\section*{Cram\'er's large-deviation theorem, with the gaps filled in the margin}

\paragraph{The statement under comment.}
Let $X,X_1,X_2,\dots$ be independent real variables with one common law, mean $m$ and variance $\sigma^2>0$, and let $S_n=X_1+\dots+X_n$. The premise is that
\begin{equation}
M(k)=\langle e^{kX}\rangle ,\qquad c(k)=\ln M(k)
\label{eq:cgf}
\end{equation}
are finite for $|k|<b$ with some $b>0$. Where $M(k)$ diverges, $c(k)=+\infty$. The rate function is
\begin{equation}
I(x)=\sup_{k\in\mathbf{R}}\,[\,kx-c(k)\,].
\label{eq:rate}
\end{equation}
The theorem says that for every $x>m$
\begin{equation}
\lim_{n\to\infty}\frac1n\ln P(S_n\ge nx)=-I(x),
\label{eq:cramer}
\end{equation}
and that $P(S_n\ge nx)\le e^{-nI(x)}$ for every $n$. Moreover $I$ is convex, $I(m)=0$ and $I''(m)=1/\sigma^2$. Conventions: $\ln 0=-\infty$, $e^{-\infty}=0$, and $\langle Y;A\rangle$ is the mean of $Y$ times the indicator of the event $A$.

\paragraph{Comment 1. Why $c$ may be differentiated.}
Take $|k|\le a<a'<b$. For each integer $j\ge0$ there is a constant $C_j$ with
\begin{equation}
|X|^j e^{kX}\le C_j e^{a'|X|}\le C_j\,(e^{a'X}+e^{-a'X}).
\end{equation}
The right side has a finite mean and does not depend on $k$, so dominated convergence allows differentiation under the mean. With $\langle Y\rangle_k=\langle Ye^{kX}\rangle/M(k)$ this gives
\begin{equation}
c'(k)=\langle X\rangle_k,\qquad c''(k)=\langle X^2\rangle_k-\langle X\rangle_k^2 .
\end{equation}
Hence $c'(0)=m$ and $c''(0)=\sigma^2$. The weight $e^{kX}/M(k)$ is positive, so it cannot turn a spread-out law into a single point. Therefore $c''(k)>0$ for $|k|<b$.

\paragraph{Comment 2. Why the supremum may run over all $k$.}
The exponential bound of Comment 5 uses $k\ge0$, while (\ref{eq:rate}) uses every real $k$. Jensen's inequality gives $c(k)\ge km$. For $x\ge m$ and $k\le0$ it follows that
\begin{equation}
kx-c(k)\le k(x-m)\le0 ,
\end{equation}
and the value $0$ is reached at $k=0$. Negative $k$ therefore add nothing:
\begin{equation}
I(x)=\sup_{k\ge0}\,[\,kx-c(k)\,]\qquad(x\ge m).
\label{eq:half}
\end{equation}

\paragraph{Comment 3. Zero at the mean, positive above it, convex.}
At $x=m$, Jensen's inequality gives $km-c(k)\le0$ for all $k$, with equality at $k=0$, so $I(m)=0$. For $x>m$, Comment 1 gives $c(k)=km+O(k^2)$, hence
\begin{equation}
kx-c(k)=k(x-m)+O(k^2),
\end{equation}
which is positive for small $k>0$. Thus $I(x)>0$. For convexity take $0\le\lambda\le1$ and $\bar x=\lambda x_1+(1-\lambda)x_2$. For each $k$ with finite $c(k)$,
\begin{equation}
k\bar x-c(k)=\lambda[kx_1-c(k)]+(1-\lambda)[kx_2-c(k)]
\le\lambda I(x_1)+(1-\lambda)I(x_2).
\end{equation}
The supremum over $k$ on the left gives $I(\bar x)\le\lambda I(x_1)+(1-\lambda)I(x_2)$.

\paragraph{Comment 4. The curvature at the mean.}
By Comment 1, $c'$ is continuous and strictly increasing on $(-b,b)$. It maps this interval onto an open interval around $m$. For $x$ in that image there is one $\kappa(x)$ in $(-b,b)$ with
\begin{equation}
c'(\kappa(x))=x .
\label{eq:saddle}
\end{equation}
This stationary point is a global maximum of $kx-c(k)$, because H\"older's inequality,
\begin{equation}
M(\lambda k_1+(1-\lambda)k_2)\le M(k_1)^{\lambda}M(k_2)^{1-\lambda},
\end{equation}
makes $c$ convex on the whole line. So $I(x)=x\kappa-c(\kappa)$. The inverse function theorem makes $\kappa$ differentiable, and
\begin{equation}
I'(x)=\kappa+[x-c'(\kappa)]\,\kappa'=\kappa,\qquad
I''(x)=\kappa'(x)=\frac1{c''(\kappa(x))}.
\label{eq:curv}
\end{equation}
At $x=m$ one has $\kappa=0$, hence $I''(m)=1/\sigma^2$.

\paragraph{Comment 5. The upper bound holds at every $n$.}
For $k\ge0$ the indicator of $S_n\ge nx$ is at most $e^{k(S_n-nx)}$. Taking the mean and using independence,
\begin{equation}
P(S_n\ge nx)\le e^{-nkx}M(k)^n=e^{-n[kx-c(k)]} .
\label{eq:chernoff}
\end{equation}
Where $c(k)=\infty$ the line is trivially true. Minimising the right side over $k\ge0$ and using (\ref{eq:half}) gives
\begin{equation}
P(S_n\ge nx)\le e^{-nI(x)}\qquad(x>m,\ n\ge1).
\label{eq:upper}
\end{equation}

\paragraph{Comment 6. When the inequality is strict.}
Suppose $P(X>x)>0$. Then some $h>0$ has $w=P(X\ge x+h)>0$, so for $k\ge0$
\begin{equation}
M(k)\ge w\,e^{k(x+h)},\qquad kx-c(k)\le-kh-\ln w .
\label{eq:coercive}
\end{equation}
The right side tends to $-\infty$ as $k\to\infty$. By Fatou's lemma $c$ is lower semicontinuous, so the supremum in (\ref{eq:half}) is attained at a finite $k_*$. Since $I(x)>0$, we have $k_*>0$ and $c(k_*)<\infty$. In (\ref{eq:chernoff}) with $k=k_*$ the right side exceeds the left by at least
\begin{equation}
\langle e^{k_*(S_n-nx)};\,S_n<nx\rangle>0 ,
\end{equation}
because a variable with mean $nm<nx$ lies below $nx$ with positive probability. So (\ref{eq:upper}) is strict whenever $P(X>x)>0$.

\paragraph{Comment 7. The top edge, where equality holds.}
Suppose instead $P(X>x)=0$, and put $p_x=P(X=x)$. The event $S_n\ge nx$ then requires $X_i=x$ for every $i$, up to events of probability zero, so its probability is $p_x^n$. On the other side,
\begin{equation}
kx-c(k)=-\ln\langle e^{-k(x-X)}\rangle .
\end{equation}
As $k$ grows from $0$, the exponential decreases to the indicator of $X=x$ and stays below $1$. Dominated convergence gives $I(x)=-\ln p_x$. Hence $P(S_n\ge nx)=e^{-nI(x)}$ for every $n$, which proves (\ref{eq:cramer}) in this case, with $I(x)=\infty$ if $p_x=0$. From here on $P(X>x)>0$.

\paragraph{Comment 8. The saddle point may be missing.}
Equation (\ref{eq:saddle}) need not have a solution for every $x$ below the top edge. Take the density $Ae^{-u}/(1+u)^3$ on $u\ge0$, with $A$ fixed by normalisation. Here $M(k)$ is finite for $k\le1$ and infinite for $k>1$. As $k$ rises to $1$, $c'(k)$ rises to
\begin{equation}
\frac{\int_0^\infty u(1+u)^{-3}\,du}{\int_0^\infty(1+u)^{-3}\,du}=\frac{1/2}{1/2}=1 .
\end{equation}
For $x>1$ the function $kx-c(k)$ still increases up to $k=1$, so $I(x)=x-\ln(A/2)$, and no $k$ satisfies $c'(k)=x$. A lower bound that covers such laws can be built on a cut-off variable.

Choose $L$ so large that $P(x<X\le L)>0$, and for $k\ge0$ define
\begin{equation}
c_L(k)=\ln\langle e^{kX};X\le L\rangle,\qquad
\varphi_L(k)=c_L(k)-kx .
\end{equation}
These are finite, since $e^{kX}\le e^{kL}$ under the cut. The argument of (\ref{eq:coercive}), applied to the part of the law in $(x,L]$, shows $\varphi_L(k)\to\infty$ as $k\to\infty$. The slope at the origin is
\begin{equation}
\varphi_L'(0)=\frac{\langle X;X\le L\rangle}{P(X\le L)}-x\le m-x<0 ,
\end{equation}
because discarding the values above $L$ cannot raise the mean. So $\varphi_L$ has its minimum at some $k_L>0$, where
\begin{equation}
c_L'(k_L)=x,\qquad I_L:=-\varphi_L(k_L)=k_Lx-c_L(k_L).
\label{eq:cutsaddle}
\end{equation}

\paragraph{Comment 9. Changing the law so that the rare event becomes typical.}
Let $Q$ be the law obtained by giving each $X_i$ the weight $e^{k_LX_i-c_L(k_L)}$ for $X_i\le L$ and zero otherwise. The total weight is $1$, and by (\ref{eq:cutsaddle}) the mean of $X_i$ under $Q$ is $x$. Its variance $v$ is finite, since $X^2e^{k_LX}$ is bounded for $X\le L$. It is positive, since $Q$ gives weight to values above its mean $x$. Write $T=S_n-nx$. Dividing out the weights,
\begin{eqnarray}
P(S_n\ge nx)&\ge&P(0\le T\le\sqrt{nv},\ \mathrm{all}\ X_i\le L)\nonumber\\
&=&e^{nc_L(k_L)}\langle e^{-k_LS_n};0\le T\le\sqrt{nv}\rangle_Q\nonumber\\
&=&e^{-nI_L}\langle e^{-k_LT};0\le T\le\sqrt{nv}\rangle_Q\nonumber\\
&\ge&e^{-nI_L-k_L\sqrt{nv}}\;Q(0\le T\le\sqrt{nv}).
\label{eq:tilt}
\end{eqnarray}
The threshold $nx$ is the mean of $S_n$ under $Q$. The law of large numbers controls $|T|/n$ but leaves the sign of $T$ open. The central limit theorem settles it:
\begin{equation}
Q(0\le T\le\sqrt{nv})\to\int_0^1\frac{e^{-t^2/2}}{\sqrt{2\pi}}\,dt
=\frac12\,\mathrm{erf}\frac1{\sqrt2}>0 .
\end{equation}
The limit is 0.341. Taking logarithms in (\ref{eq:tilt}) and dividing by $n$, the square-root term and the logarithm of $Q$ vanish in the limit, so
\begin{equation}
\liminf_{n\to\infty}\frac1n\ln P(S_n\ge nx)\ge-I_L .
\label{eq:lowerL}
\end{equation}

\paragraph{Comment 10. Removing the cut.}
As $L$ grows, $\varphi_L(k)$ does not decrease at any $k$, so neither does its minimum $-I_L$. This minimum is at most $\varphi_L(0)\le0$, and hence converges to a finite limit $-J$. Consider
\begin{equation}
K_L=\{k\ge0:\ \varphi_L(k)\le-J\}.
\end{equation}
Each $K_L$ contains $k_L$. It is closed because $\varphi_L$ is continuous, and bounded because $\varphi_L\to\infty$. The sets shrink as $L$ grows. Nested nonempty compact sets have a common point $k_0$, so $c_L(k_0)-k_0x\le-J$ for all large $L$. Monotone convergence gives $c_L(k_0)\to c(k_0)$, hence
\begin{equation}
I(x)\ge k_0x-c(k_0)\ge J .
\end{equation}
Letting $L\to\infty$ in (\ref{eq:lowerL}) bounds the lower limit by $-J\ge-I(x)$ from below. The upper bound (\ref{eq:upper}) keeps the upper limit at or below $-I(x)$. The two limits coincide, and (\ref{eq:cramer}) is proved.

\paragraph{Comment 11. The rate for a random alloy.}
Model a random In$_y$Ga$_{1-y}$N volume by $n$ cation sites, each occupied by In with probability $y$ and by Ga otherwise, independently of all other sites. Let $X=1$ for In and $X=0$ for Ga. Then $S_n/n$ is the In fraction of the volume, and a volume counts as an In-rich cluster if $S_n/n\ge x$, with $0<y<x<1$. Here
\begin{equation}
c(k)=\ln(1-y+ye^k),\qquad c'(k)=\frac{ye^k}{1-y+ye^k}.
\end{equation}
Solving $c'(\kappa)=x$ and inserting the root,
\begin{equation}
e^{\kappa}=\frac{x(1-y)}{(1-x)y},\qquad
I(x)=x\ln\frac xy+(1-x)\ln\frac{1-x}{1-y}.
\label{eq:alloy}
\end{equation}
The second derivative is $I''(x)=1/[x(1-x)]$. At $x=y$ it equals the inverse of the site variance $y(1-y)$, as (\ref{eq:curv}) requires.

\paragraph{Comment 12. The factor that the logarithmic limit hides.}
Equation (\ref{eq:cramer}) fixes the exponent per site and leaves open any factor whose logarithm grows more slowly than $n$. For the alloy this factor follows from the binomial law. Let $r=nx$ be an integer. Stirling's formula $n!=\sqrt{2\pi n}\,(n/e)^n[1+O(1/n)]$, used for the three factorials, gives
\begin{equation}
P(S_n=r)=\frac{e^{-nI(x)}}{\sqrt{2\pi nx(1-x)}}\,[1+O(1/n)].
\end{equation}
Successive terms of the tail, for $0\le j<n-r$, have the ratio
\begin{equation}
\frac{P(S_n=r+j+1)}{P(S_n=r+j)}=\frac{n-r-j}{r+j+1}\,\frac{y}{1-y}
<\frac{(1-x)y}{x(1-y)}=e^{-\kappa}<1 .
\end{equation}
At fixed $j$ the ratio tends to $e^{-\kappa}$. The terms relative to the first are dominated by $e^{-\kappa j}$, so their sum tends to the geometric sum $1/(1-e^{-\kappa})$. Therefore, as $n\to\infty$ through values with integer $nx$,
\begin{equation}
P(S_n\ge nx)\sim g_n\,e^{-nI(x)},\qquad
g_n=\frac{1}{(1-e^{-\kappa})\sqrt{2\pi nx(1-x)}} .
\label{eq:prefactor}
\end{equation}

\paragraph{Comment 13. Numbers for In-rich volumes.}
Take the composition $y=0.15$ and the threshold $x=0.25$. Equation (\ref{eq:alloy}) gives $\kappa=0.636$ and $I(x)=0.0338$ per site. The table compares the full binomial sum $P_n=P(S_n\ge nx)$ with these results for three volume sizes.

\begin{center}
\begin{tabular}{cccc}
$n$ & $-(\ln P_n)/n$ & $P_n e^{nI(x)}$ & $g_n$\\
\hline
40 & 0.0675 & 0.260 & 0.310\\
120 & 0.0488 & 0.166 & 0.179\\
360 & 0.0402 & 0.100 & 0.103
\end{tabular}
\end{center}

The second column falls towards $I(x)$ from above, and the third stays below $1$, as the strict bound demands. At the largest size the factor $g_n$ differs from the third column by 3.0 percent.

The plot below shows $-(\ln P_n)/n$ from the full binomial sum at the three volume sizes, together with $I(x)-(\ln g_n)/n$ as a function of $n$, for fixed $y=0.15$ and $x=0.25$. The curve descends slowly towards the limit $I(x)$, and the full values approach the curve much sooner than they approach the limit. Most of the remaining distance to $I(x)$ at the largest of these volumes is thus due to the factor $g_n$.

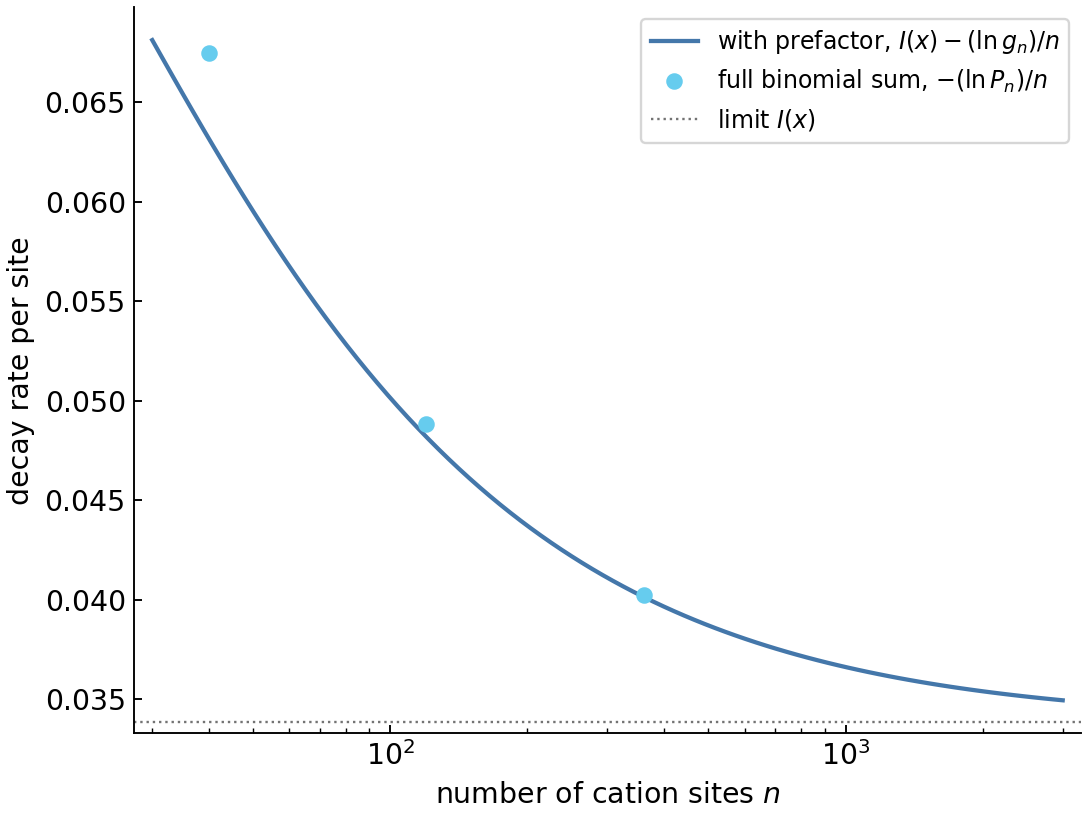

Replacing $I(x)$ by its quadratic approximation at the mean, $(x-y)^2/[2y(1-y)]$, gives 0.0392 per site. This is larger than $I(x)$, so at $n=360$ it makes the exponential factor too small by a factor of 6.94.

Now divide a model layer into 10⁸ disjoint volumes of 360 cation sites each. Each volume is In-rich with probability 5.14 × 10⁻⁷. By linearity of the mean, the expected number of In-rich volumes is 51.4, while the bound $e^{-nI(x)}$ allows at most 513.